\section{Adhesion and stiffness of a stamp from a collapsed recess}

A soft stamp rests on a flat wafer. The roof of a wide recess in the stamp can be pressed onto the wafer and held there by adhesion. The width of the held strip and the earlier sag of the free roof together determine the plane-strain modulus $E'$ of the stamp and the work of adhesion $W$ between stamp and wafer.

\subsection{The problem}

A model elastomer stamp lies on a gold-coated wafer. A long, straight recess of width $2w$ and depth $h$ runs through its face. The following data are made up for this exercise and rounded as readings are; each $\pm$ is one standard error, and the errors are independent.

\begin{itemize}
\item Recess width: $2w =$ 20.0 $\pm$ 0.1 $\mu$m.
\item Recess depth: $h =$ 500 $\pm$ 5 nm.
\item With the recess vented, a pressure $p$ on the back of the stamp lowers the middle of the free roof by $\delta$. Each $\delta$ has an error of 2 nm; the error of $p$ is set to zero.
\item The roof is then pressed onto the wafer and the pressure is removed. A central strip of width $2a =$ 16.1 $\pm$ 0.2 $\mu$m stays in contact.
\end{itemize}

\begin{center}
\begin{tabular}{lcccc}
$p$ (kPa) & 5 & 10 & 15 & 20 \\
$\delta$ (nm) & 43 & 82 & 126 & 166
\end{tabular}
\end{center}

Find $E'$ and $W$ with their errors. Decide whether the collapsed state has a lower energy than the open one, and find the recess depth at which the two energies are equal.

\subsection{Premises and conventions}

The stamp is a linear elastic, isotropic half-space in plane strain, with $E'=E_Y/(1-\nu^2)$, where $E_Y$ is Young's modulus and $\nu$ Poisson's ratio. The wafer is rigid, the contact carries no shear, and the boundary conditions are applied on the flat plane $y=0$, with the stamp at $y>0$. Weight is left out. Adhesion acts in contact and not across the air gap, and $W$ is the same for a closing and an opening contact. The face outside the recess, $|x|>w$, stays on the wafer. Energies are per unit length of the recess.

Let $v(x)$ be the displacement of the stamp surface towards the wafer, and $T(x)$ the normal traction that pulls it that way. The elliptic integrals are written with the modulus $k$:
\begin{equation}
K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad
\mathcal E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta .
\end{equation}
Further, $k=a/w$, $k_1=\sqrt{1-k^2}$, $K_1=K(k_1)$ and $\mathcal E_1=\mathcal E(k_1)$.

\subsection{Step 1: from elasticity to a harmonic function}

Take the Airy stress function $\chi=A(1+qy)e^{-qy}\cos qx$ with $q>0$. It is biharmonic, and its shear stress $-\partial_x\partial_y\chi$ vanishes at $y=0$. The normal stresses are $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xx}=\partial_y^2\chi$. Since the displacement vanishes deep in the stamp, integrating the strain over depth gives
\begin{equation}
v=\frac1{E'}\int_0^\infty\Big(\sigma_{yy}-\frac{\nu}{1-\nu}\sigma_{xx}\Big)dy
=-\frac{2Aq}{E'}\cos qx .
\end{equation}
The $\sigma_{xx}$ term integrates to zero. At the surface $T=\sigma_{yy}=-Aq^2\cos qx$, so $T=E'qv/2$.

Now let $\varphi(x,y)$ be the bounded harmonic function in $y>0$ with $\varphi=v$ at $y=0$. For a cosine, $\varphi=v\,e^{-qy}$ and $-\partial_y\varphi=qv$ at the surface. Superposing all $q$ and both phases gives
\begin{equation}
T=-\frac{E'}{2}\,\frac{\partial\varphi}{\partial y}\bigg|_{y=0}.
\end{equation}
Both parts of the experiment are thereby reduced to potential problems in a half-plane.

\subsection{Step 2: the sag of the free roof}

A uniform pressure $p$ on a stamp without a recess keeps its face flat and presses it on the wafer with $p$ everywhere. The vented roof carries no traction. The correction to the uniform state must therefore have $T=p$ on $|x|<w$ and $v=0$ on $|x|>w$. With $z=x+iy$, the function
\begin{equation}
\varphi=\frac{2p}{E'}\,\mathrm{Re}\Big[\sqrt{w^2-z^2}+iz\Big]
\end{equation}
is harmonic and decays far from the recess, if the root has a positive real part in $y>0$. At the surface it vanishes for $|x|>w$. For $|x|<w$ its derivative is $\partial_y\varphi=-2p/E'$, which gives $T=p$ as required. The sag is
\begin{equation}
v(x)=\frac{2p}{E'}\sqrt{w^2-x^2},\qquad \delta=v(0)=\frac{2pw}{E'} .
\end{equation}
Outside the recess the total contact pressure is $p|x|/\sqrt{x^2-w^2}$. It is positive, so the pressure keeps this part of the contact closed.

The sag is proportional to $p$, with slope $s=\delta/p=2w/E'$. Hence
\begin{equation}
E'=\frac{2w}{s}.
\end{equation}

\subsection{Step 3: the energy of a collapsed strip}

With the pressure removed, $v=h$ on $|x|<a$, $v=0$ on $|x|>w$, and $T=0$ on the two free stretches between. The map $x+iy=a\,\mathrm{sn}(u,k)$ takes the half-plane to a rectangle in the $u$-plane. The strip becomes its lower side, whose half-length is $K(k)$. The outer contact becomes the upper side, at height $K_1$, and the free stretches become the vertical sides. In the rectangle the potential is linear:
\begin{equation}
\varphi=h\Big(1-\frac{\mathrm{Im}\,u}{K_1}\Big).
\end{equation}
The integral of $-\partial_y\varphi$ over the strip is $2hK(k)/K_1$, so the force on the strip is $P=E'hK(k)/K_1$. The stored energy of a linear body is half the product of force and displacement, $hP/2$. Contact over the width $2a$ releases $2aW$. The energy relative to the open recess is
\begin{equation}
U=\frac{E'h^2}{2}R(k)-2aW,\qquad R(k)=\frac{K(k)}{K_1}.
\end{equation}

\subsection{Step 4: from strip width to adhesion}

The strip comes to rest where $dU/da=0$. The derivatives needed are
\begin{equation}
\frac{dK}{dk}=\frac{\mathcal E-K\,k_1^2}{k\,k_1^2},\qquad
\frac{dK_1}{dk}=-\frac{\mathcal E_1-K_1\,k^2}{k\,k_1^2}.
\end{equation}
Legendre's relation, $K_1\mathcal E+K\mathcal E_1-KK_1=\pi/2$, collects the numerator of $dR/dk$:
\begin{equation}
\frac{dR}{dk}=\frac{\pi}{2k(1-k^2)K_1^2}=4f(k),\qquad
f(k)=\frac{\pi}{8k(1-k^2)K_1^2}.
\end{equation}
With $a=kw$ this gives
\begin{equation}
\frac{dU}{dk}=2E'h^2\Big[f(k)-\frac{Ww}{E'h^2}\Big],
\end{equation}
and at rest
\begin{equation}
W=\frac{E'h^2}{w}f(k)=\frac{2f(k)\,h^2}{s}.
\end{equation}
The last form follows from $E'=2w/s$. The recess width now enters through $k$ alone.

A resting state is stable if $f$ rises with $k$. The logarithmic slope of $f$ simplifies to
\begin{equation}
L(k)=\frac{d\ln f}{d\ln k}=\frac{2\mathcal E_1}{(1-k^2)K_1}-1 .
\end{equation}
As $k$ grows, $\mathcal E_1$ grows while $1-k^2$ and $K_1$ fall, so $L$ increases steadily. It is negative for $k\to0$, where $K_1$ diverges, and positive for $k\to1$. It has one zero, at $k_s=$ 0.337. Strips with $k>k_s$ are stable.

For $k\to0$ the function $f$ diverges, so $U$ first rises as a strip forms. The open roof is thus separated from the collapsed state by a barrier.

\subsection{Step 5: favoured or trapped?}

Insert the resting condition into the energy:
\begin{equation}
U_{\rm rest}=\frac{E'h^2}{2}\big[R(k)-4kf(k)\big].
\end{equation}
Let $D(k)=4kf-R$. From $dR/dk=4f$ follows $dD/dk=4fL$. So $D$ starts at zero, falls until $k_s$ and then rises without bound, since near $k=1$ the term $4kf$ grows as $1/(1-k^2)$ and $R$ as a logarithm. It crosses zero once, at
\begin{equation}
k^*=\text{0.737}.
\end{equation}
A strip with $k>k^*$ has a lower energy than the open recess. A strip with $k_s<k<k^*$ is held in a local minimum of higher energy. The strip width thus decides the question without $E'$ or $W$.

The same $k^*$ sets the condition for collapse to be favoured at all. A negative $U$ requires $Ww/(E'h^2)>R/(4k)$ for some $k$. The derivative of $R/(4k)$ is $D/(4k^2)$, so its minimum lies at $k^*$, where it equals $g^*=f(k^*)=$ 0.353. The condition is
\begin{equation}
\frac{Ww}{E'h^2}>g^* .
\end{equation}
Equality defines the critical depth. With the inferred ratio $Ww/E'=h^2f(k)$,
\begin{equation}
h_c=\sqrt{\frac{Ww}{E'g^*}}=h\sqrt{\frac{f(k)}{g^*}} .
\end{equation}
Recesses of the same width that are deeper than $h_c$ have no collapsed state of negative energy.

\subsection{Step 6: the values}

Least squares for a line through the origin with equal reading errors $\sigma_\delta$ gives
\begin{equation}
s=\frac{\sum p_i\delta_i}{\sum p_i^2},\qquad
\sigma_s=\frac{\sigma_\delta}{\sqrt{\sum p_i^2}} .
\end{equation}
The second formula follows from the first, because the variance of the numerator is $\sigma_\delta^2\sum p_i^2$. The data yield $s=$ 8.33 $\pm$ 0.073 nm/kPa. The scatter about the line, with three degrees of freedom, is 1.3 nm. It is smaller than the stated reading error, so the readings are compatible with a straight line.

The modulus is
\begin{equation}
E'=\text{2.40}\ \text{MPa}.
\end{equation}
The strip gives $k=$ 0.805 and $f(k)=$ 0.455, and with them
\begin{equation}
W=\text{27.3}\ \text{mJ/m}^2 .
\end{equation}
As a check, minimising $U$ numerically with these two values returns the measured strip width.

\subsection{Step 7: how the errors carry through}

Take logarithms of $E'=2w/s$ and $W=2f(a/w)\,h^2/s$ and differentiate:
\begin{align}
\frac{dE'}{E'}&=\frac{dw}{w}-\frac{ds}{s},\\
\frac{dW}{W}&=2\frac{dh}{h}-\frac{ds}{s}+L(k)\Big(\frac{da}{a}-\frac{dw}{w}\Big).
\end{align}
Independent errors add in squares, each multiplied by its own coefficient. At the measured strip $L=$ 3.63: a relative error in the strip width appears in $W$ multiplied by this factor.

\begin{center}
\begin{tabular}{lc}
Source & Contribution to $\sigma_W/W$ (\%) \\
\hline
depth $h$ & 2.0 \\
sag slope $s$ & 0.88 \\
strip width $2a$ & 4.5 \\
recess width $2w$ & 1.8 \\
\hline
all, in squares & 5.3
\end{tabular}
\end{center}

The strip width contributes most, so a better reading of the strip edges improves $W$ more than an equal relative reduction of any other error in the table. The results with standard errors are
\begin{align}
E'&=\text{2.40}\pm\text{0.024}\ \text{MPa},\\
W&=\text{27.3}\pm\text{1.5}\ \text{mJ/m}^2 .
\end{align}

These errors are linear estimates. The curvature of $f$ can be seen by moving the strip width by one standard error and repeating the full calculation. The wider strip gives $W=$ 28.6 mJ/m$^2$, the narrower one 26.1 mJ/m$^2$. The upward shift is the larger of the two.

For $k\to1$ both $K_1$ and $\mathcal E_1$ tend to $\pi/2$, and $L$ grows as $2/(1-k^2)$. A strip that almost fills the recess therefore fixes $W$ poorly for a given relative error of its width. Close to $k_s$ the coefficient $L$ vanishes, and the width error drops out of $W$ to first order.

\subsection{Step 8: the verdict on the recess}

The error of $k$ is
\begin{equation}
\sigma_k=k\sqrt{\Big(\frac{\sigma_a}{a}\Big)^2+\Big(\frac{\sigma_w}{w}\Big)^2}=\text{0.011} .
\end{equation}
The measured $k$ exceeds $k^*$ by 6.3 standard errors. Within the model the collapsed state is therefore the favoured one. Its energy is $U_{\rm rest}=$ −0.158 $E'h^2$.

For the critical depth the sag slope cancels, and
\begin{equation}
\Big(\frac{\sigma_{h_c}}{h_c}\Big)^2=\Big(\frac{\sigma_h}{h}\Big)^2+\frac{L^2}{4}\Big[\Big(\frac{\sigma_a}{a}\Big)^2+\Big(\frac{\sigma_w}{w}\Big)^2\Big].
\end{equation}
The result is $h_c=$ 568 $\pm$ 15 nm. No modulus measurement is needed for this design value: one collapsed recess of known width and depth suffices. The modulus is needed to turn the same strip width into a work of adhesion.

$k=a/w$ is varied in the plot of the energy $U/(E'h^2)$ for three recess depths, with the recess width fixed at $2w=$ 20.0 $\mu$m and the inferred ratio at $W/E'=$ 11.4 nm. At the measured depth of 500 nm the minimum lies below the energy of the open recess, and at $h_c$ it just touches that energy at $k^*$. At 640 nm a local minimum remains behind the barrier, but its energy is higher than that of the open recess.

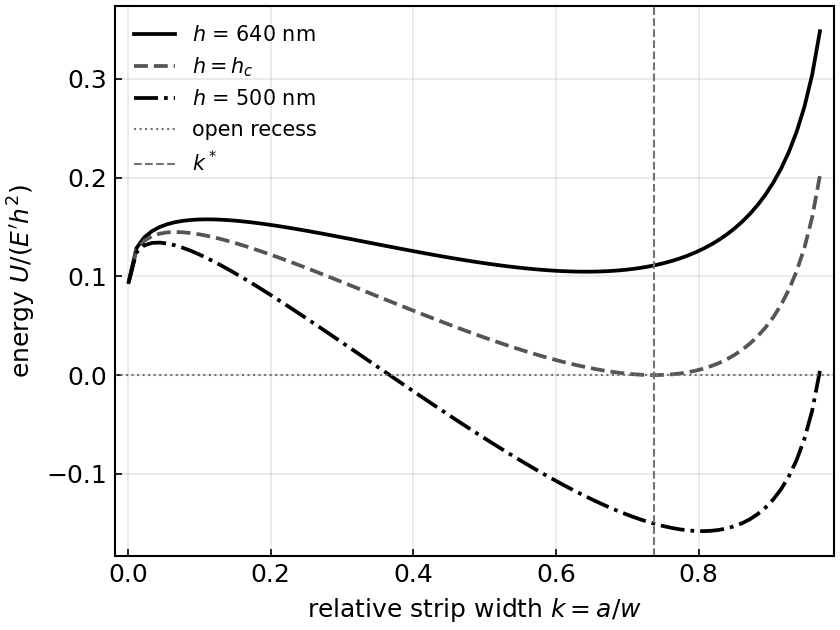

All inferred values belong to the model stamp and to the made-up readings. They hold under the premises listed above: linear plane strain, a rigid wafer, shear-free contact and one value of $W$ for both directions of motion.